# A quarter-step shift doubles the k-grid

Take a non-interacting chain with alternating site energies, hopping 1 eV and a filled lower band $-E(k)$. Its energy per cell and spin is the Brillouin-zone average of $-E$, approximated on $N$ points $k_j=(2\pi j+\theta)/N$. Let $\delta_N(\theta)$ be the error of that approximation. Two facts about the points fix what the shift $\theta$ does.

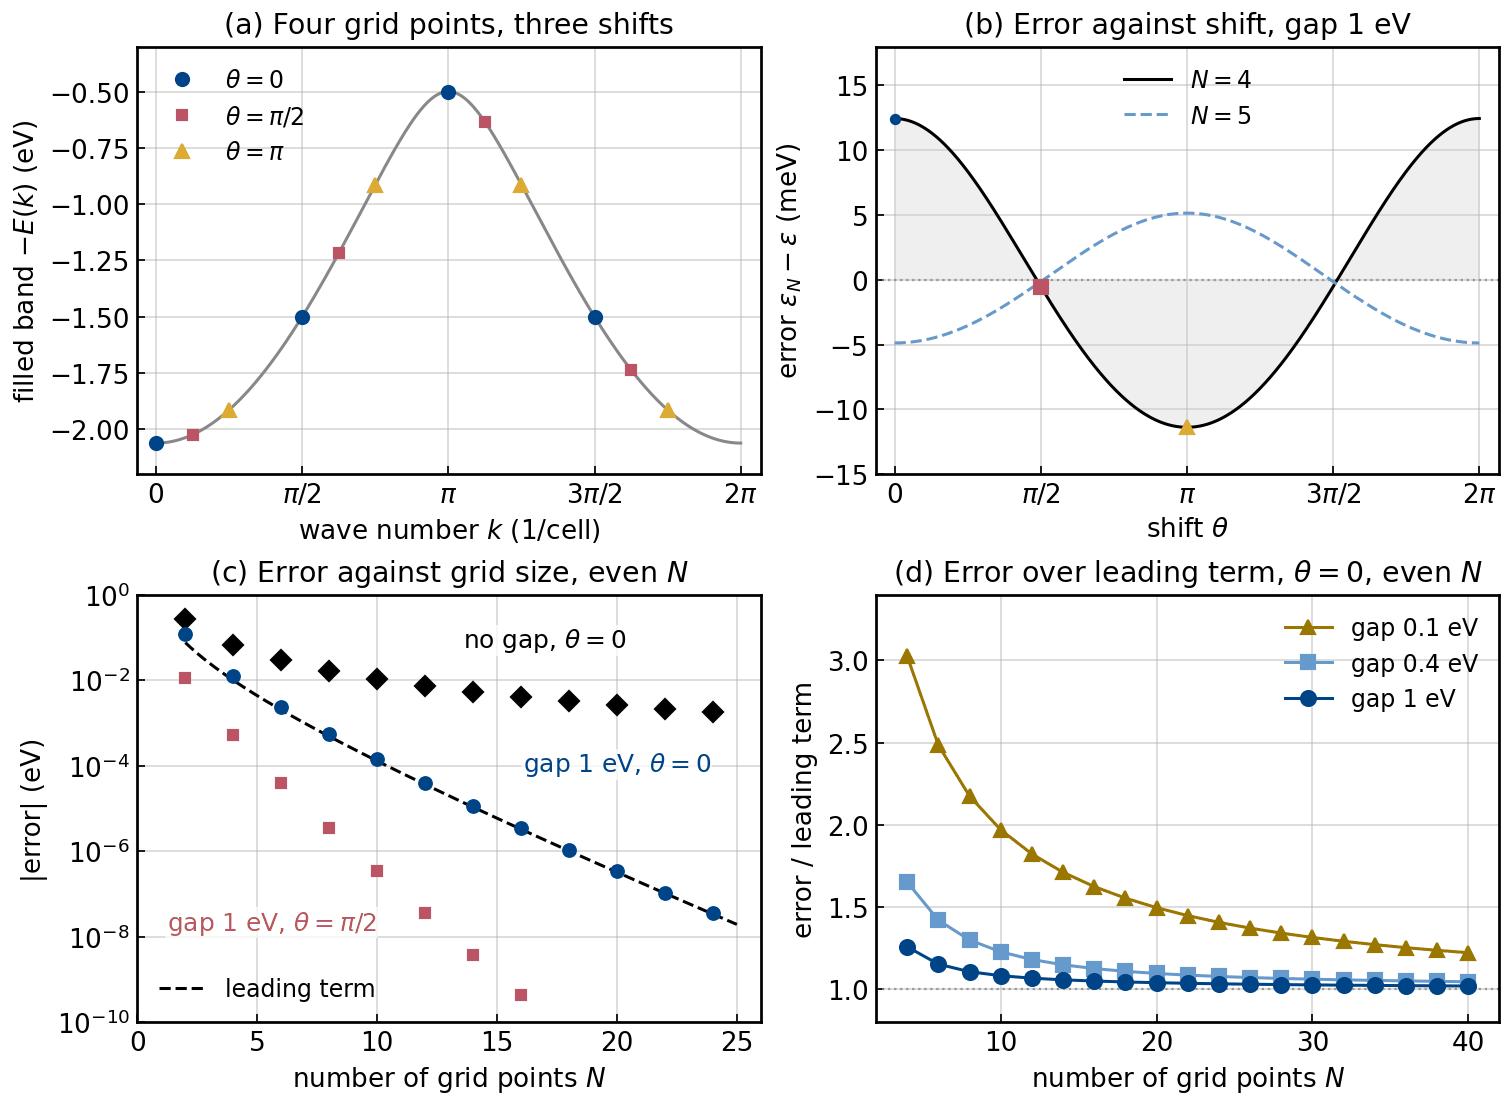

**Interleaving.** The grids with shifts $\theta$ and $\theta+\pi$ together form the $2N$-point grid with shift $2\theta$, so

$$\delta_{2N}(2\theta)=\tfrac12\left[\delta_N(\theta)+\delta_N(\theta+\pi)\right].\tag{1}$$

**Reflection.** Since $E(-k)=E(k)$, $\delta_N(-\theta)=\delta_N(\theta)$. Hence $\delta_N(\pi/2)=\delta_N(3\pi/2)$, and (1) at $\theta=\pi/2$ gives

$$\delta_N(\pi/2)=\delta_{2N}(\pi).$$

Applying (1) once more, to the $2N$ grid at $\theta=0$, yields

$$\delta_N(\pi/2)=-\delta_{2N}(0)+2\,\delta_{4N}(0).\tag{2}$$

No asymptotics were needed. With a gap, the last term soon becomes negligible, because the error falls almost exponentially with $N$.

**Test of (1).** In (b), read the blue dot and the yellow triangle on the $N=4$ curve. Their heights do not quite cancel; half their sum is about 0.5 meV. That must be the unshifted eight-point error, and the blue circle at $N=8$ in (c) agrees.

**Test of (2).** Choose any salmon square in (c) from $N=4$ to $N=12$, then find the blue circle at twice its $N$. The two lie at nearly the same height. The sign reversal is lost in $|\text{error}|$, but (b) shows it for $N=4$: the square lies below zero.

**What the shift costs.** Count the distinct energies in (a) for each marker type. Reflection pairs up points on the other two grids, but none of the squares. An unshifted $2N$ grid, reduced by symmetry, needs $N+1$ evaluations; the quarter-step grid needs $N$. Against a symmetry-reduced calculation, the apparent doubling therefore saves just one evaluation.